# Wire segment between two cuts: limits and scaling

## Model

Two cuts of nominal width $w$ and centre spacing $D$ leave a wire segment of nominal length $L_0=D-w$. Cut 1 is on the left, and displacements are positive to the right. Cut $i$ carries four errors.

| Error | Acts on | Extent | Standard deviation |
|---|---|---|---|
| placement $p_i$ | centre | local | $\sigma_p$ |
| width $l_i$ | full width | local | $\sigma_l$ |
| width $g_i$ | full width | mask-wide | $\sigma_g$ |
| overlay $o_i$ | centre | mask-wide | $\sigma_o$ |

Premises:

- Errors have zero mean and finite variance over repeated exposures, with any distribution shape.
- Different kinds of error are uncorrelated. Local errors of different cuts are uncorrelated unless stated otherwise.
- Overlay is a rigid translation along the wire, measured for each mask against a common reference.
- The cuts do not merge, and their edges transfer to the wire without further error.

## Variance

The segment runs from the right edge of cut 1 to the left edge of cut 2. A width error moves each edge by half its value, so

$$L-L_0=(p_2-p_1)+(o_2-o_1)-\tfrac12(l_1+l_2)-\tfrac12(g_1+g_2).$$

Let $\rho_g$ and $\rho_o$ be the correlation coefficients of the mask-wide errors between the cuts. Squaring and averaging gives

$$\operatorname{Var}L=2\sigma_p^2+\tfrac12\sigma_l^2+\tfrac12(1+\rho_g)\sigma_g^2+2(1-\rho_o)\sigma_o^2 .$$

**One mask** ($\rho_g=\rho_o=1$). Overlay cancels, and the two half-width shifts add coherently:

$$\sigma_1^2=2\sigma_p^2+\tfrac12\sigma_l^2+\sigma_g^2. \tag{1}$$

**Two masks**, independent in alignment and width ($\rho_g=\rho_o=0$):

$$\sigma_2^2=2\sigma_p^2+\tfrac12\sigma_l^2+\tfrac12\sigma_g^2+2\sigma_o^2. \tag{2}$$

## Dimensional analysis

$D$ and $w$ have dropped out, so the relative scatter falls as $1/L_0$ at fixed errors. Four lengths remain, giving one scale $\sigma_p>0$ and three ratios: $\lambda=\sigma_l/\sigma_p$, $\gamma=\sigma_g/\sigma_p$, $\omega=\sigma_o/\sigma_p$. Then

$$\frac{\sigma_1}{\sqrt2\,\sigma_p}=\sqrt{1+\frac{\lambda^2}{4}+\frac{\gamma^2}{2}},\qquad \frac{\sigma_2}{\sqrt2\,\sigma_p}=\sqrt{1+\frac{\lambda^2}{4}+\frac{\gamma^2}{4}+\omega^2}.$$

Both schemes have the floor $\sqrt2\,\sigma_p$. A term equals the placement term at $\lambda=2$, at $\omega=1$, or at $\gamma=\sqrt2$ (one mask) and $\gamma=2$ (two masks).

## Small and large regimes

Vary one standard deviation $x$. Let $k$ be its coefficient in (1) or (2), and $A>0$ the sum of the other terms:

$$\sigma=\sqrt{A+kx^2}=\sqrt A\,\sqrt{1+u^2},\qquad u=\frac{x}{x_*},\qquad x_*=\sqrt{\frac Ak}. \tag{3}$$

The binomial series gives

$$u\ll1:\quad \sigma=\sqrt A\left[1+\frac{u^2}{2}-\frac{u^4}{8}+\dots\right],$$

$$u\gg1:\quad \sigma=\sqrt k\,x\left[1+\frac{1}{2u^2}-\frac{1}{8u^4}+\dots\right].$$

A small error enters quadratically. A large one enters linearly, with slope $\sqrt2$ for placement and two-mask overlay, $1/\sqrt2$ for local width, and $1$ or $1/\sqrt2$ for mask-wide width on one or two masks.

The logarithmic sensitivity equals the share of the variance:

$$S=\frac{\partial\ln\sigma}{\partial\ln x}=\frac{u^2}{1+u^2}.$$

The crossover $x=x_*$ is thus the point $S=1/2$.

Keep two terms of each series and use each on its own side of $u=1$. With $t=\min(u^2,u^{-2})$, the ratio of truncated to full result is $(1+t/2)/\sqrt{1+t}$. Its derivative $t/[4(1+t)^{3/2}]$ is positive, so the overestimate peaks at the crossover, at 6.1 %.

## One mask or two

Subtracting (1) from (2),

$$\sigma_2^2-\sigma_1^2=2\sigma_o^2-\tfrac12\sigma_g^2 .$$

The schemes tie at $\sigma_o=\sigma_g/2$, whatever the local errors. Below this value two masks give less scatter, because two independent width errors partly average out. The gain is bounded: $2\sigma_2^2-\sigma_1^2\ge0$ term by term, so $\sigma_2\ge\sigma_1/\sqrt2$.

## Numbers

Take two cuts from one extreme-ultraviolet exposure with $\sigma_p=$ 0.8 nm. Assume $\sigma_l=$ 1.2 nm, $\sigma_g=$ 0.5 nm and, for the two-mask comparison, $\sigma_o=$ 1.0 nm. Results that use these values are the model's.

The placement floor is 1.13 nm. Equations (1) and (2) give $\sigma_1=$ 1.50 nm and $\sigma_2=$ 2.03 nm.

| $x$ | Masks | $k$ | $x_*$ (nm) | $u$ | $S$ (%) |
|---|---|---|---|---|---|
| $\sigma_p$ | 1 | 2 | 0.696 | 1.15 | 56.9 |
| $\sigma_l$ | 1 | 1/2 | 1.75 | 0.686 | 32 |
| $\sigma_g$ | 1 | 1 | 1.41 | 0.354 | 11.1 |
| $\sigma_o$ | 2 | 2 | 1.03 | 0.970 | 48.5 |

On one mask, placement lies above its crossover and both width errors lie below theirs. Halving $\sigma_p$ lowers $\sigma_1$ to 1.14 nm, whereas removing $\sigma_g$ lowers it to 1.41 nm. Two masks would need $\sigma_o<$ 0.25 nm to improve on one.

The standard deviation of $L$ is plotted against the overlay error at fixed $\sigma_p=$ 0.8 nm, $\sigma_l=$ 1.2 nm and $\sigma_g=$ 0.5 nm. The two-mask curve starts just below the one-mask level, crosses it at $\sigma_o=$ 0.25 nm and turns from quadratic to nearly linear growth. The two-term series, each used on its own side of the crossover $x_*=$ 1.03 nm, overestimate $\sigma_2$ most where they meet, by 6.1 %.

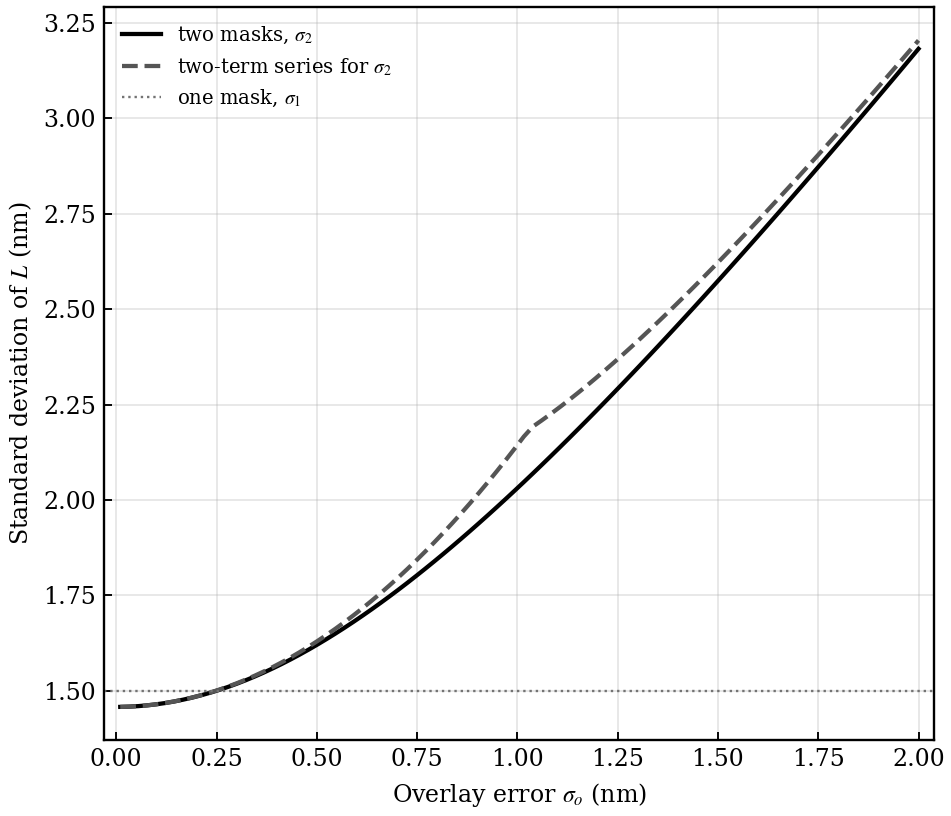

## Correlated placement

Give $p_1$ and $p_2$ an assumed correlation $e^{-D/\xi}$, which adds the ratio $q=D/\xi$. The placement term becomes

$$P=2\sigma_p^2\,(1-e^{-q}).$$

- For $q\ll1$, $P=2\sigma_p^2\,q\,(1-q/2+\dots)$: the cuts move together.
- For $q\gg1$, $P\to2\sigma_p^2$, with relative correction $-e^{-q}$.
- The crossover, at half the uncorrelated value, is $D=\xi\ln2$.

Assumed values $D=$ 40 nm and $\xi=$ 20 nm put the crossover at 13.9 nm and give $\sigma_1=$ 1.44 nm.

## Averaging over segments

Return to uncorrelated local errors. Average $N$ segments of one exposure that share no cut. The local variance $V=2\sigma_p^2+\sigma_l^2/2$ is divided by $N$, while the mask-wide error is common to all segments:

$$\operatorname{Var}\bar L=\sigma_g^2+V/N .$$

This has the form (3) with $A=\sigma_g^2$, $u^2=N_*/N$ and $N_*=V/\sigma_g^2$. To first correction, the standard deviation of the mean is

$$\sqrt{\frac VN}\left(1+\frac{N}{2N_*}\right)\quad(N\ll N_*),\qquad \sigma_g\left(1+\frac{N_*}{2N}\right)\quad(N\gg N_*).$$

For the model exposure $N_*=$ 8.0, and the scatter of the mean tends to 0.5 nm as $N\to\infty$.